# Electron yield of a uniform-splitting cascade

## Problem

A photoelectron starts with kinetic energy $E_0=$ 75 eV in a model silicon dioxide film. The ionisation cost in this film is an assumed $I=$ 9 eV. The cascade follows four rules.

- An electron with $E>I$ ionises once. It pays $I$, and the remaining energy $E-I$ is shared between the two outgoing electrons.
- The share $u$ of one of them is uniformly distributed on $[0,E-I]$. The other one receives $E-I-u$.
- An electron with $E\le I$ ionises no more and is counted as one final electron.
- Electrons lose energy by no other process, none leaves the film, and the holes ionise nothing.

Kinetic energies are counted from the bottom of the conduction band. The photoelectron itself belongs to the final count.

Find

1. the mean final number of electrons $N(E_0)$,
2. the asymptotic energy per added electron, $dE/dN$, and the plain quotient $E_0/(N-1)$,
3. the mean kinetic energy left in the film's electrons when the cascade has ended.

## Solution, as margin comments

**Comment 1. Why a factor 2 stands before the integral.** The two shares $u$ and $E-I-u$ depend on each other, but means add without independence. If $u$ is uniform on $[0,E-I]$, so is $E-I-u$. Both electrons therefore contribute the same mean. With the dimensionless energy $x=E/I$,

$$N(x)=1\quad(0\le x\le 1),\qquad x\,N(x+1)=2\int_0^x N(u)\,du\quad(x>0).$$

Each ionisation removes one unit of energy, so at most $x$ ionisations occur and $N(x)\le 1+x$. This bound makes the Laplace transform in Comment 5 converge.

**Comment 2. Where the cars come in.** Let $M=N-1$ be the mean number of ionisations. Then $M=0$ on $[0,1]$ and

$$x\,M(x+1)=x+2\int_0^x M(u)\,du .$$

This is the equation of Rényi's parking problem. A car of unit length parks at a uniformly random place on a kerb of length $x+1$ and leaves two gaps of total length $x$, which are filled by the same rule. A car stands for an ionisation and a gap for an electron. Cars number $M$, and the final gaps, counting those of length zero, number $M+1=N$.

**Comment 3. Why the combination $x+1$ appears.** Insert $N=x+1$ into the integral equation:

$$\frac2x\int_0^x(u+1)\,du=x+2=(x+1)+1 .$$

The function $x+1$ thus satisfies the equation for $x>0$, although it violates the starting condition $N=1$ on $[0,1]$. This suggests studying the ratio $r(x)=N(x)/(x+1)$.

**Comment 4. Why the ratio settles to a constant.** In terms of $r$ the equation reads

$$x(x+2)\,r(x+1)=2\int_0^x(u+1)\,r(u)\,du .$$

For $x>1$ differentiation gives

$$r'(x+1)=-q(x)\,\bigl[r(x+1)-r(x)\bigr],\qquad q(x)=\frac1x+\frac1{x+2}.$$

The bracket is the integral of $r'$ over an interval of unit length. Let $R_k$ be the largest $|r'|$ on $[k,k+1]$, with the derivative at $x=2$ taken from the right. Since $q$ decreases with $x$,

$$R_{k+1}\le q(k)\,\max(R_k,R_{k+1}).$$

For $k\ge2$ we have $q(k)\le 3/4<1$, hence $R_{k+1}\le q(k)R_k$. The factors $q(k)$ tend to zero, so $r'$ is integrable and $r$ has a limit $C$. For $x$ in $[k,k+1]$ with $k\ge 2$,

$$|N(x)-C(x+1)|\le(x+1)\int_x^\infty|r'(u)|\,du\le(x+1)\,\frac{R_k}{1-q(k)} .$$

The right-hand side tends to zero, because $R_k$ falls faster than any geometric sequence. Therefore

$$N(E)-C\left(\frac EI+1\right)\to0\qquad(E/I\to\infty).$$

The slope and the intercept are both fixed by the one constant $C$.

**Comment 5. How the constant is found.** For $s>0$ define the Laplace transform

$$\psi(s)=\int_0^\infty M(x+1)\,e^{-sx}\,dx .$$

A factor $x$ under the integral becomes $-d/ds$. The integral of $M$ becomes $e^{-s}\psi/s$, since $M$ vanishes on $[0,1]$. The equation of Comment 2 turns into

$$\psi'(s)+\frac{2e^{-s}}{s}\,\psi(s)=-\frac1{s^2}.$$

Write $2e^{-s}/s=2/s-2(1-e^{-s})/s$. The integrating factor is then $s^2\beta(s)$ with

$$\beta(s)=\exp\left[-2\int_0^s\frac{1-e^{-v}}{v}\,dv\right],\qquad \frac{d}{ds}\bigl[s^2\beta\psi\bigr]=-\beta .$$

**Comment 6. The constant of integration.** From $M(x+1)\le x+1$ follows $\psi\le 1/s+1/s^2$. The identity

$$\int_0^s\frac{1-e^{-v}}{v}\,dv=\gamma+\ln s+E_1(s),\qquad E_1(s)=\int_s^\infty\frac{e^{-v}}{v}\,dv,$$

with Euler's constant $\gamma$, shows that $s^2\beta(s)=e^{-2\gamma-2E_1(s)}$ stays bounded. Hence $s^2\beta\psi\to0$ for $s\to\infty$, and

$$s^2\psi(s)=\frac1{\beta(s)}\int_s^\infty\beta(t)\,dt .$$

**Comment 7. From the transform back to the yield.** By Comment 4, $M(x+1)$ differs from $Cx$ by a bounded function. A bounded function contributes at most a constant times $1/s$ to $\psi$. Thus $s^2\psi\to C$ for $s\to0$. Because the existence of the limit $C$ was proved first, no theorem for inverting the asymptotics of a transform is needed. With $\beta(0)=1$,

$$C=\int_0^\infty\exp\left[-2\int_0^t\frac{1-e^{-v}}{v}\,dv\right]dt .$$

For $t>1$ the substitution $t=1/w$ removes the long tail:

$$C=\int_0^1\beta(t)\,dt+\int_0^1e^{-2\gamma-2E_1(1/w)}\,dw=\text{0.7476} .$$

This is Rényi's parking constant.

**Comment 8. The mean number at the given energy.** The reduced energy is

$$x_0=\frac{E_0}{I}=\frac{\text{75}\ \text{eV}}{\text{9}\ \text{eV}}=\text{8.333},$$

and the asymptotic line gives

$$N(E_0)\approx C\,(x_0+1)=\text{0.7476}\times\text{9.333}=\text{6.978} .$$

Of these electrons one is the original photoelectron, so the mean number of added electrons is 5.978.

**Comment 9. Is this energy high enough for the asymptotic line?** Comment 4 answers with a bound. The integral equation gives $N=2$ on $(1,2]$, and one step further

$$N(x)=4-\frac2{x-1},\qquad r'(x)=\frac{-4x^2+12x-4}{(x^2-1)^2}\qquad(2\le x\le3).$$

On this interval the numerator of $r'$ falls from 4 to $-4$ and the denominator is at least 9, so $R_2\le4/9$. Since $x_0$ lies between 8 and 9,

$$|N(x_0)-C(x_0+1)|\le\frac{x_0+1}{1-q(8)}\cdot\frac49\prod_{k=2}^{7}q(k)=\text{0.023} .$$

The mean can also be computed without $C$. Subtracting the integral equation at $x=k$ from that at $x$ gives

$$x\,N(x+1)=k\,N(k+1)+2\int_k^xN(u)\,du\qquad(k\le x\le k+1),$$

which carries $N$ from one unit interval to the next. Start from the formula on $[2,3]$. On each interval replace $N$ under the integral by the polynomial of degree nine through ten equally spaced points, both ends included. The result is $N(x_0)=$ 6.978, to be compared with 6.978 from the line.

The exact mean $N(x)$ is compared here with the asymptotic line $C(x+1)$ for reduced energies up to $x=4$. The exact mean jumps from 1 to 2 at $x=1$, stays there until $x=2$ and then rises towards the line. From $x=3$ on the two curves can hardly be told apart, well below the reduced energy 8.333 of the photoelectron.

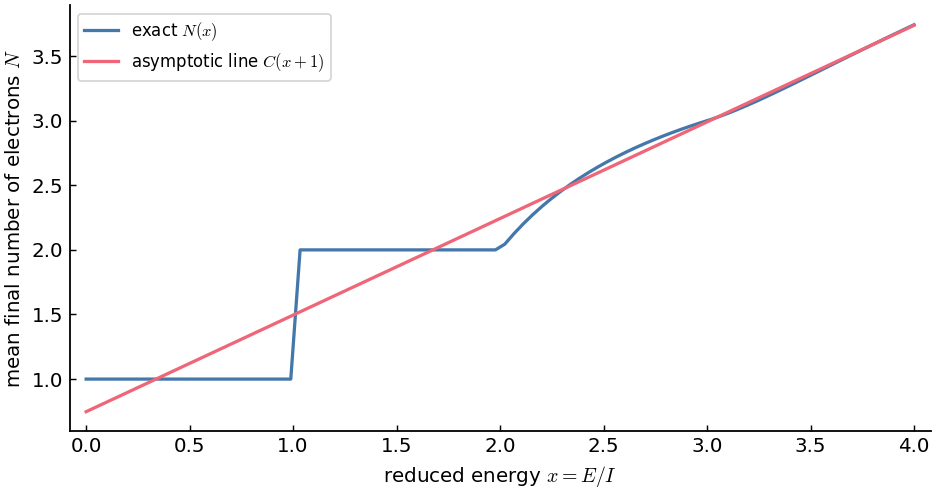

**Comment 10. Two different energies per added electron.** The slope of the asymptotic line gives the energy by which $E$ must rise to add one electron to the mean:

$$\frac{dE}{dN}=\frac IC=\text{1.34}\,I=\text{12.04}\ \text{eV}.$$

The plain quotient is

$$\frac{E_0}{N-1}=\frac{\text{75}\ \text{eV}}{\text{5.978}}=\text{12.55}\ \text{eV}.$$

It is the larger of the two, because on the line $N-1=Cx-(1-C)$ with $C<1$. The negative intercept lowers the number of added electrons at a given energy. The two measures agree in the limit $x\to\infty$.

**Comment 11. Where the rest of the energy is.** The $N-1$ ionisations cost $(N-1)I$ on average. The mean kinetic energy left is

$$E_0-(N-1)I=\text{75}\ \text{eV}-\text{5.978}\times\text{9}\ \text{eV}=\text{21.2}\ \text{eV}.$$

On the asymptotic line this energy equals $(1-C)(E_0+I)$, while $N=C(E_0+I)/I$. Their quotient no longer contains $E_0$:

$$\frac{E_0-(N-1)I}{N}=I\left(\frac1C-1\right)=\text{3.04}\ \text{eV}.$$

This is a quotient of two means, the mean total energy left over the mean number of electrons. It explains why $I/C$ exceeds $I$: each further electron costs $I$ for its ionisation and takes $I(1/C-1)$ as its share of the kinetic energy left.

**Answers for the model film.**

| Quantity | Value |
|---|---|
| Mean final number $N(E_0)$ | 6.978 |
| Asymptotic energy per added electron $I/C$ | 12.04 eV |
| Plain quotient $E_0/(N-1)$ | 12.55 eV |
| Mean kinetic energy left | 21.2 eV |